# Number spectrum and Fock representation from the ladder algebra

**Premises and conventions.** A particle of mass $m$ moves on a line with Hamiltonian

$$\hat H=\frac{\hat p^2}{2m}+\frac12 m\omega^2\hat x^2,\qquad \omega>0 .$$

The operators act on a dense subspace $\mathcal D$ of a nonzero complex Hilbert space $\mathcal H$. The inner product is antilinear in its first argument. Three premises hold throughout:

- **(P1)** $\hat x$ and $\hat p$ map $\mathcal D$ into $\mathcal D$, so every polynomial in them is defined on $\mathcal D$.
- **(P2)** Both are symmetric: $\langle\phi|\hat x\psi\rangle=\langle\hat x\phi|\psi\rangle$ for all $\phi,\psi\in\mathcal D$, and likewise for $\hat p$.
- **(P3)** $[\hat x,\hat p]=i\hbar$ on $\mathcal D$.

Operator identities are meant on $\mathcal D$. In Problems 1–5 an eigenvector is a nonzero vector of $\mathcal D$. The scales of length and momentum are

$$x_0=\sqrt{\frac{\hbar}{2m\omega}},\qquad p_0=\sqrt{\frac{\hbar m\omega}{2}},\qquad x_0p_0=\frac{\hbar}{2}.$$

## Problem 1. The ladder algebra

Define

$$a=\frac{\hat x}{2x_0}+\frac{i\hat p}{2p_0},\qquad a^\dagger=\frac{\hat x}{2x_0}-\frac{i\hat p}{2p_0},\qquad N=a^\dagger a .$$

(a) Find $[a,a^\dagger]$ and express $\hat x$, $\hat p$ and $\hat H$ through the new operators.

(b) Show that $N$ is symmetric and positive.

(c) Find $[N,a]$ and $[N,a^\dagger]$.

**Solution.** (a) The cross terms of the commutator give, by (P3),

$$[a,a^\dagger]=\frac{-i[\hat x,\hat p]+i[\hat p,\hat x]}{4x_0p_0}=\frac{2\hbar}{2\hbar}=1. \tag{1}$$

Sum and difference of the definitions give

$$\hat x=x_0(a+a^\dagger),\qquad \hat p=ip_0(a^\dagger-a). \tag{2}$$

Multiply out $N$, keeping the order of the factors:

$$N=\frac{\hat x^2}{4x_0^2}+\frac{\hat p^2}{4p_0^2}+\frac{i[\hat x,\hat p]}{4x_0p_0}=\frac{m\omega\hat x^2}{2\hbar}+\frac{\hat p^2}{2\hbar m\omega}-\frac12 .$$

Hence

$$\hat H=\hbar\omega\left(N+\tfrac12\right). \tag{3}$$

(b) By (P2), $\langle\phi|a^\dagger\psi\rangle=\langle a\phi|\psi\rangle$. Therefore $\langle\phi|N\psi\rangle=\langle a\phi|a\psi\rangle=\langle N\phi|\psi\rangle$, and in particular

$$\langle\psi|N\psi\rangle=\|a\psi\|^2\ge0. \tag{4}$$

(c) From (1), $[N,a]=[a^\dagger,a]\,a=-a$ and $[N,a^\dagger]=a^\dagger[a,a^\dagger]=a^\dagger$. Applying each relation $j$ times gives

$$Na^j=a^j(N-j),\qquad N(a^\dagger)^j=(a^\dagger)^j(N+j). \tag{5}$$

So $a$ lowers an eigenvalue of $N$ by one and $a^\dagger$ raises it by one, provided the resulting vector is not zero.

## Problem 2. Which eigenvalues are possible?

Let $N\psi=\nu\psi$ with $\|\psi\|=1$.

(a) Compute $\|a^j\psi\|^2$ for $j=1,2,\dots$

(b) Show that $\nu$ is a non-negative integer.

(c) Show that $\mathcal D$ then contains a *vacuum*, meaning a nonzero vector $u$ with $au=0$.

**Solution.** (a) By (5),

$$(a^\dagger)^{j+1}a^{j+1}=(a^\dagger)^jNa^j=(a^\dagger)^ja^j\,(N-j).$$

Induction from $a^\dagger a=N$ yields

$$(a^\dagger)^ja^j=N(N-1)\cdots(N-j+1). \tag{6}$$

The expectation value in $\psi$ is

$$\|a^j\psi\|^2=\nu(\nu-1)\cdots(\nu-j+1). \tag{7}$$

By (P1) each $a^j\psi$ is a vector of $\mathcal D$, so the right side must be non-negative for every $j$.

(b) Equation (4) makes $\nu$ real and non-negative. Suppose that $\ell<\nu<\ell+1$ for an integer $\ell\ge0$, and choose $j=\ell+2$. The factors $\nu,\nu-1,\dots,\nu-\ell$ in (7) are positive and the last factor, $\nu-\ell-1$, is negative. The squared norm would be negative, a contradiction. For instance, $\nu=3/2$ would give the squared norms $3/2$, $3/4$ and $-3/8$ for $j=1,2,3$. Hence

$$\nu=n\in\{0,1,2,\dots\}.$$

(c) For $\nu=n$, equation (7) gives $\|a^n\psi\|^2=n!$ and $\|a^{n+1}\psi\|^2=0$. Thus $u=a^n\psi$ is a vacuum. For integer $\nu$ the descent ends on the zero vector before a negative squared norm can arise.

The result is conditional: if $N$ has an eigenvector, its eigenvalue is a non-negative integer and a vacuum exists.

## Problem 3. The number states

Let $|0\rangle$ be a normalised vacuum.

(a) Construct orthonormal eigenvectors $|n\rangle$ for all $n\ge0$.

(b) Find the action of $a$ and $a^\dagger$ on them.

(c) Show that finite matrices cannot satisfy (1), and find the commutator of the matrices cut off after $d$ states.

**Solution.** (a) The product rule for commutators gives

$$[a,(a^\dagger)^{n+1}]=[a,(a^\dagger)^n]\,a^\dagger+(a^\dagger)^n .$$

By induction from (1), $[a,(a^\dagger)^n]=n(a^\dagger)^{n-1}$. For any $u$ with $au=0$ it follows that

$$a(a^\dagger)^nu=n(a^\dagger)^{n-1}u,\qquad a^n(a^\dagger)^nu=n!\,u. \tag{8}$$

The second relation is the first applied $n$ times. It gives $\|(a^\dagger)^n|0\rangle\|^2=n!$, which is nonzero for every $n$: the ladder has no top. Define

$$|n\rangle=\frac{(a^\dagger)^n}{\sqrt{n!}}\,|0\rangle. \tag{9}$$

This definition also fixes the relative phases of the states. By (5) and $N|0\rangle=0$, $N|n\rangle=n|n\rangle$. Symmetry of $N$ gives $(n-n')\langle n'|n\rangle=0$, so $\langle n'|n\rangle=\delta_{n'n}$. One vacuum therefore makes every non-negative integer an eigenvalue.

(b) Apply $a^\dagger$ to (9) directly, and $a$ by means of (8). The ratios of the normalising factors give

$$a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle,\qquad a|n\rangle=\sqrt n\,|n-1\rangle, \tag{10}$$

with $a|0\rangle=0$. The action (10) on the span of the $|n\rangle$ is the **Fock representation**. In it the matrix of $a$ has the entries $\sqrt1,\sqrt2,\sqrt3,\dots$ just above the diagonal and zeros elsewhere.

(c) For $d\times d$ matrices a commutator has trace zero, whereas the identity has trace $d$. So (1) has no realisation in finite dimension $d\ge1$.

Let $a_d$ be the matrix of $a$ restricted to $|0\rangle,\dots,|d-1\rangle$. From (10),

$$a_da_d^\dagger=\operatorname{diag}(1,\dots,d-1,0),\qquad a_d^\dagger a_d=\operatorname{diag}(0,1,\dots,d-1).$$

Their difference is

$$[a_d,a_d^\dagger]=1-d\,|d-1\rangle\langle d-1| .$$

The last diagonal entry, $1-d$, cancels the trace of the other $d-1$ entries.

## Problem 4. Degeneracy and uniqueness

Let $\mathcal K=\{u\in\mathcal D: au=0\}$ be nonzero. Let $\mathcal E_n$ be the eigenspace of $N$ in $\mathcal D$ with eigenvalue $n$, and $\mathcal F$ the space of finite linear combinations of eigenvectors. Call $\mathcal F$ *irreducible* if it has no subspace invariant under $a$ and $a^\dagger$ other than $\{0\}$ and itself.

(a) Show that all eigenvalues have the same degeneracy.

(b) Show that irreducibility of $\mathcal F$ is equivalent to $\dim\mathcal K=1$.

(c) Show that any two such irreducible representations are unitarily equivalent.

**Solution.** (a) By (5), $U_n=(a^\dagger)^n/\sqrt{n!}$ maps $\mathcal K$ into $\mathcal E_n$. For $u,v\in\mathcal K$, equation (8) gives

$$\langle U_nu|U_nv\rangle=\frac{1}{n!}\langle u|a^n(a^\dagger)^nv\rangle=\langle u|v\rangle ,$$

so $U_n$ preserves inner products and is injective. Now take $\psi\in\mathcal E_n$. By Problem 2(c), $u=a^n\psi/\sqrt{n!}$ lies in $\mathcal K$, and by (6),

$$U_nu=\frac{1}{n!}(a^\dagger)^na^n\psi=\psi .$$

So $U_n$ is also onto, and $\dim\mathcal E_n=\dim\mathcal K$ for every $n$.

(b) Let $\dim\mathcal K=1$. By (a), the states (9) span $\mathcal F$. A nonzero invariant subspace contains a vector $\sum_{j=0}^{n}c_j|j\rangle$ with $c_n\neq0$. Applying $a^n$ turns this vector into $c_n\sqrt{n!}\,|0\rangle$. The subspace thus contains $|0\rangle$, and by (9) every $|n\rangle$. It equals $\mathcal F$.

Let $\dim\mathcal K>1$. The ladder built on one vacuum spans an invariant subspace. A second vacuum orthogonal to the first is orthogonal to that whole ladder, so the subspace is proper and $\mathcal F$ is reducible.

(c) Build the states (9) in each representation and map $|n\rangle$ of the first to $|n\rangle$ of the second. The map takes one orthonormal basis of $\mathcal F$ to the other, so it extends to a unitary map between the closures. It carries $a$ and $a^\dagger$ into their counterparts, because both pairs obey (10).

## Problem 5. Does a vacuum exist?

Let $\hat x$ be multiplication by $x$ and $\hat p=-i\hbar\,d/dx$.

(a) Take $\mathcal H=L^2(\mathbb R)$ and let $\mathcal D$ be the Schwartz space: smooth functions that, with all their derivatives, decay faster than any power. Find all vacua and the wave functions $\psi_n(x)$ of the number states.

(b) Take instead $\mathcal H=L^2(0,L)$ and let $\mathcal D$ consist of the smooth functions that vanish near both ends of the interval. Does $N$ have an eigenvector in $\mathcal D$?

**Solution.** In both cases multiplication by $x$ and differentiation preserve $\mathcal D$. Integration by parts leaves no boundary term, and the product rule gives $[\hat x,\hat p]=i\hbar$. So (P1)–(P3) hold. Since $\hbar/2p_0=x_0$, the vacuum condition reads

$$\left(\frac{x}{2x_0}+x_0\frac{d}{dx}\right)u=0 .$$

This linear first-order equation has the general solution $u=C\exp(-x^2/4x_0^2)$.

(a) The Gaussian is a Schwartz function, so $\dim\mathcal K=1$. Normalised, with $C>0$,

$$\psi_0(x)=(2\pi x_0^2)^{-1/4}\,e^{-x^2/4x_0^2}.$$

Put $\xi=x/(\sqrt2\,x_0)$. Then $a=(\xi+d/d\xi)/\sqrt2$, and for any smooth $g$

$$a^\dagger g=\frac{1}{\sqrt2}\left(\xi-\frac{d}{d\xi}\right)g=-\frac{1}{\sqrt2}\,e^{\xi^2/2}\frac{d}{d\xi}\left(e^{-\xi^2/2}g\right).$$

In the $n$-th power of $a^\dagger$ the inner exponentials cancel in pairs. With the Hermite polynomials $H_n(\xi)=(-1)^ne^{\xi^2}\,d^ne^{-\xi^2}/d\xi^n$, equation (9) becomes

$$\psi_n(x)=\frac{(2\pi x_0^2)^{-1/4}}{\sqrt{2^n\,n!}}\,H_n(\xi)\,e^{-\xi^2/2}. \tag{11}$$

By Problem 4(a), each eigenvalue is non-degenerate.

(b) For $C\ne0$ the Gaussian vanishes nowhere, so it is not in $\mathcal D$. There is no vacuum, and by Problem 2(c) $N$ has no eigenvector in $\mathcal D$. The existence of a vacuum is therefore not a consequence of (P1)–(P3): it is a property of the representation.

From here on the representation is that of part (a).

## Problem 6. Completeness and the full spectrum

(a) Show that the functions (11) form an orthonormal basis of $L^2(\mathbb R)$.

(b) Show that the self-adjoint extension of $N$ has no spectrum besides the non-negative integers.

**Solution.** (a) Let $g\in L^2(\mathbb R)$, written as a function of $\xi$, be orthogonal to all $\psi_n$. Since $H_n$ has degree $n$, each power $\xi^j$ is a finite combination of Hermite polynomials. So $g$ is orthogonal to every $\xi^je^{-\xi^2/2}$. Consider

$$G(z)=\int_{-\infty}^{\infty}g(\xi)\,e^{-\xi^2/2}\,e^{-iz\xi}\,d\xi .$$

By the Cauchy–Schwarz inequality the integral converges absolutely, and uniformly on bounded sets of complex $z$, so $G$ is an entire function. Its derivatives at the origin are

$$G^{(j)}(0)=(-i)^j\int_{-\infty}^{\infty}g(\xi)\,\xi^je^{-\xi^2/2}\,d\xi=0 .$$

Hence $G$ vanishes identically. For real $z$ it is the Fourier transform of the integrable function $g\,e^{-\xi^2/2}$. The uniqueness theorem for Fourier transforms gives $g=0$ almost everywhere, which proves completeness.

(b) Expand $\psi=\sum_nc_n|n\rangle$ and define

$$\bar N\psi=\sum_n n\,c_n|n\rangle\qquad\text{whenever}\qquad\sum_n n^2|c_n|^2<\infty .$$

Multiplication by a real sequence on this maximal domain is self-adjoint. For $\psi\in\mathcal D$, symmetry gives $\langle n|N\psi\rangle=nc_n$, so $\bar N$ extends $N$. The partial sums of $\psi$ lie in $\mathcal D$, and their images under $N$ converge to $\bar N\psi$. Thus $\bar N$ is the closure of $N$, and hence its unique self-adjoint extension.

Let a complex number $z$ lie at a distance $\delta>0$ from the set $\{0,1,2,\dots\}$. The map $c_n\mapsto c_n/(n-z)$ inverts $\bar N-z$ and has norm at most $1/\delta$. So $z$ is not in the spectrum. By (3), the spectrum of the Hamiltonian consists of the non-degenerate levels

$$E_n=\hbar\omega\left(n+\tfrac12\right),\qquad n=0,1,2,\dots \tag{12}$$

## Problem 7. Mean-square displacement

Find $\langle\hat x^2\rangle$

(a) in the number state $|n\rangle$, together with $\langle\hat p^2\rangle$ and the uncertainty product;

(b) at time $t$ for the initial state $(|0\rangle+|2\rangle)/\sqrt2$;

(c) in the canonical ensemble at temperature $T>0$.

**Solution.** Square (2) and use $aa^\dagger+a^\dagger a=2N+1$:

$$\hat x^2=x_0^2\left[2N+1+a^2+(a^\dagger)^2\right],\qquad \hat p^2=p_0^2\left[2N+1-a^2-(a^\dagger)^2\right].$$

In any normalised state of $\mathcal D$, therefore,

$$\langle\hat x^2\rangle=x_0^2\left(2\langle N\rangle+1+2\operatorname{Re}\langle a^2\rangle\right). \tag{13}$$

(a) By (10), the operators $a$, $a^\dagger$ and their squares change $n$, so their diagonal elements vanish. Thus $\langle\hat x\rangle=\langle\hat p\rangle=0$ and

$$\langle n|\hat x^2|n\rangle=\left(n+\tfrac12\right)\frac{\hbar}{m\omega},\qquad \langle n|\hat p^2|n\rangle=\left(n+\tfrac12\right)\hbar m\omega. \tag{14}$$

The standard deviations are $\Delta x=x_0\sqrt{2n+1}$ and $\Delta p=p_0\sqrt{2n+1}$, so $x_0$ and $p_0$ are the widths of the vacuum. Their product is $\Delta x\,\Delta p=(n+\tfrac12)\hbar$, which meets the Heisenberg bound $\hbar/2$ at $n=0$. The mean kinetic and potential energies each equal $E_n/2$.

(b) By (12) the state at time $t$ is $(|0\rangle+e^{-2i\omega t}|2\rangle)/\sqrt2$, up to an overall phase. Here $\langle N\rangle=1$. Since $a^2|2\rangle=\sqrt2\,|0\rangle$, we have $\langle a^2\rangle=e^{-2i\omega t}/\sqrt2$, and (13) gives

$$\langle\hat x^2\rangle=x_0^2\left(3+\sqrt2\cos2\omega t\right).$$

Replacing $n$ by $\langle N\rangle$ in (14) would miss the oscillating term. By (13), that replacement is valid when $\operatorname{Re}\langle a^2\rangle=0$.

(c) The ensemble is a mixture of number states with weights proportional to $e^{-E_n/k_BT}$. Put $r=e^{-\hbar\omega/k_BT}$. The sums $\sum_nr^n=1/(1-r)$ and $\sum_nnr^n=r/(1-r)^2$ give the probabilities and the mean occupation:

$$P_n=(1-r)\,r^n,\qquad \bar n=\frac{r}{1-r}. \tag{15}$$

Average (14) with these weights and use $2\bar n+1=(1+r)/(1-r)$:

$$\langle\hat x^2\rangle_T=(2\bar n+1)\,x_0^2=x_0^2\coth\frac{\hbar\omega}{2k_BT}. \tag{16}$$

This tends to $x_0^2$ as $T\to0$. As $T\to\infty$ its ratio to the equipartition value $k_BT/m\omega^2$ tends to one.

The quantum result (16) is compared with the equipartition value in the plot, both in units of $x_0^2$ and as functions of $k_BT/\hbar\omega$. The equipartition line crosses the vacuum value $x_0^2$ at $k_BT=\hbar\omega/2$, which marks the change of regime. At lower temperatures the line falls to zero while the quantum curve levels off at $x_0^2$; at higher temperatures the curve approaches the line from above.

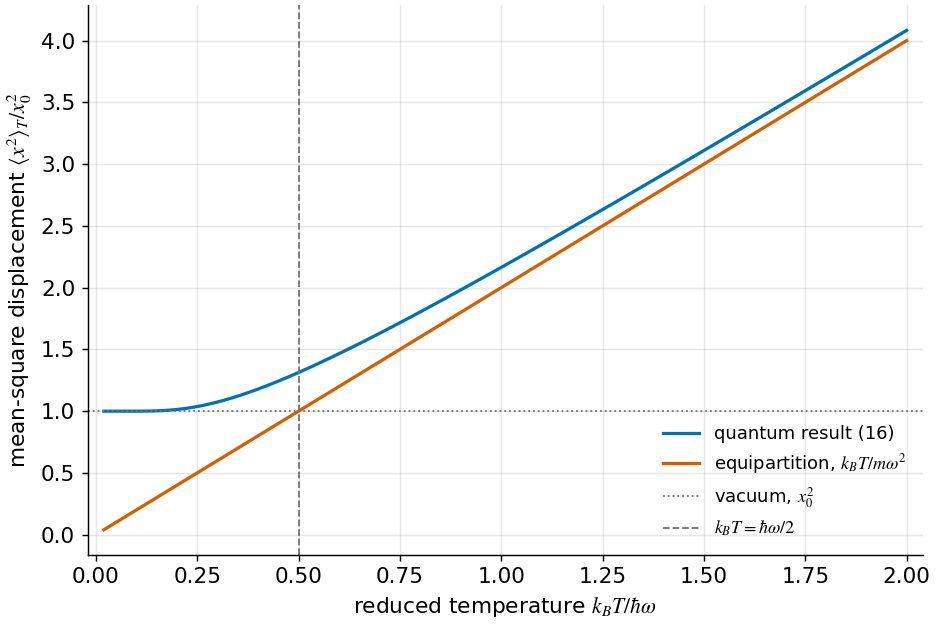

## Problem 8. A momentum kick in the number basis

An instantaneous kick turns the vacuum into $\phi=e^{ik\hat x}|0\rangle$, with $k$ real. Put $\eta=kx_0$. Find the probability $W_n$ that an energy measurement then gives $E_n$, and the mean energy gained.

**Solution.** Multiplication by $e^{ikx}$ preserves the norm and the Schwartz space. The product rule gives $\hat p\,e^{ik\hat x}=e^{ik\hat x}(\hat p+\hbar k)$, so the kick adds the momentum $\hbar k$. With $\hbar k/2p_0=\eta$, the definition of $a$ gives

$$a\,e^{ik\hat x}=e^{ik\hat x}(a+i\eta),\qquad\text{hence}\qquad a\phi=i\eta\,\phi .$$

Let $c_n=\langle n|\phi\rangle$. Project the last equation on $|n\rangle$ and use (10):

$$\sqrt{n+1}\,c_{n+1}=i\eta\,c_n,\qquad c_n=\frac{(i\eta)^n}{\sqrt{n!}}\,c_0 .$$

Completeness (Problem 6) requires $1=\sum_n|c_n|^2=|c_0|^2e^{\eta^2}$. The Born rule then gives a Poisson distribution,

$$W_n=|c_n|^2=e^{-\eta^2}\,\frac{\eta^{2n}}{n!}. \tag{17}$$

Its mean is $\langle N\rangle=\|a\phi\|^2=\eta^2$. By (3) the mean energy gained is

$$E_R=\hbar\omega\,\eta^2=\frac{\hbar^2k^2}{2m}, \tag{18}$$

independent of $\omega$. Since $\langle a^2\rangle=-\eta^2$, equation (13) gives $\langle\hat x^2\rangle=x_0^2$ just after the kick. This agrees with $|\phi(x)|^2=|\psi_0(x)|^2$.

## Problem 9. The axial mode of a trapped Be⁺ ion

A Be⁺ ion of given mass $m=$ 9.012 amu is trapped with axial frequency $\omega/2\pi=$ 3 MHz. Model the axial motion as a harmonic oscillator on the whole line, uncoupled from the transverse motion and from the internal state.

(a) Find the level spacing and the widths of the vacuum.

(b) Tabulate the energy, $\Delta x$ and $\Delta v=\Delta p/m$ for $n=0,1,2,3,10$.

(c) A state has $\langle\hat x^2\rangle^{1/2}=$ 20 nm. Can it be a number state?

(d) Find $\bar n$, $P_0$ and the root-mean-square displacement at $T=$ 0.5 mK. At what temperature does $P_0$ reach 0.99?

(e) The ion starts in $|0\rangle$. Model the recoil from a photon travelling along the axis as an instantaneous kick with $k=2\pi/\lambda$, for an assumed wavelength $\lambda=$ 300 nm. Find the distribution of $n$.

**Solution.** (a) The model is the representation of Problem 5(a), so it has one vacuum and one ladder of non-degenerate levels. In SI units $m=$ 1.50 × 10⁻²⁶ kg and $\omega=$ 1.88 × 10⁷ s⁻¹. The spacing in (12) is

$\hbar\omega=$ 1.24 × 10⁻⁸ eV, or $\hbar\omega/k_B=$ 0.144 mK.

The vacuum has the widths

$x_0=\sqrt{\hbar/2m\omega}=$ 13.7 nm and $p_0/m=\omega x_0=$ 0.258 m/s.

(b) Equations (12) and (14), with $h=2\pi\hbar$, give:

| $n$ | $E_n/h$ (MHz) | $\Delta x$ (nm) | $\Delta v$ (m/s) |
|---|---|---|---|
| 0 | 1.50 | 13.7 | 0.258 |
| 1 | 4.50 | 23.7 | 0.446 |
| 2 | 7.50 | 30.6 | 0.576 |
| 3 | 10.5 | 36.2 | 0.682 |
| 10 | 31.5 | 62.7 | 1.18 |

Each quantum adds the same amount, $\hbar/m\omega=$ 374 nm², to the mean-square displacement.

(c) Solving (14) for $n$ gives $\tfrac12\left(\langle\hat x^2\rangle/x_0^2-1\right)=$ 0.570. This lies strictly between 0 and 1, so by Problem 2 the state is not a number state. A mixture of number states with this mean occupation has the stated displacement, because the mean of integers need not be an integer.

(d) Here $\hbar\omega/k_BT=$ 0.288 and $r=$ 0.750. Equation (15) gives $\bar n=$ 3.00 and $P_0=$ 0.250. Equation (16) gives $\langle\hat x^2\rangle_T^{1/2}=$ 36.2 nm.

Solving $P_0=1-r$ for the temperature gives

$$T=\frac{\hbar\omega}{k_B\ln[1/(1-P_0)]}.$$

Since $P_0$ rises as $T$ falls, the vacuum probability is at least 0.99 for temperatures up to 0.0313 mK.

(e) For the assumed wavelength, $\eta=2\pi x_0/\lambda=$ 0.286. Equation (17) gives the model's probabilities:

| Outcome | Probability |
|---|---|
| $n=0$ | 0.921 |
| $n=1$ | 0.0755 |
| $n=2$ | 0.00310 |
| $n\ge3$ | 8.64 × 10⁻⁵ |

By (18) the mean energy gained is $E_R/h=$ 0.246 MHz, a fraction $\eta^2=$ 0.0820 of the level spacing. Although this mean is less than one quantum, each energy measurement finds a whole number of quanta: the ion is still in $|0\rangle$ with probability 0.921, and has gained at least $\hbar\omega$ with probability 0.0787.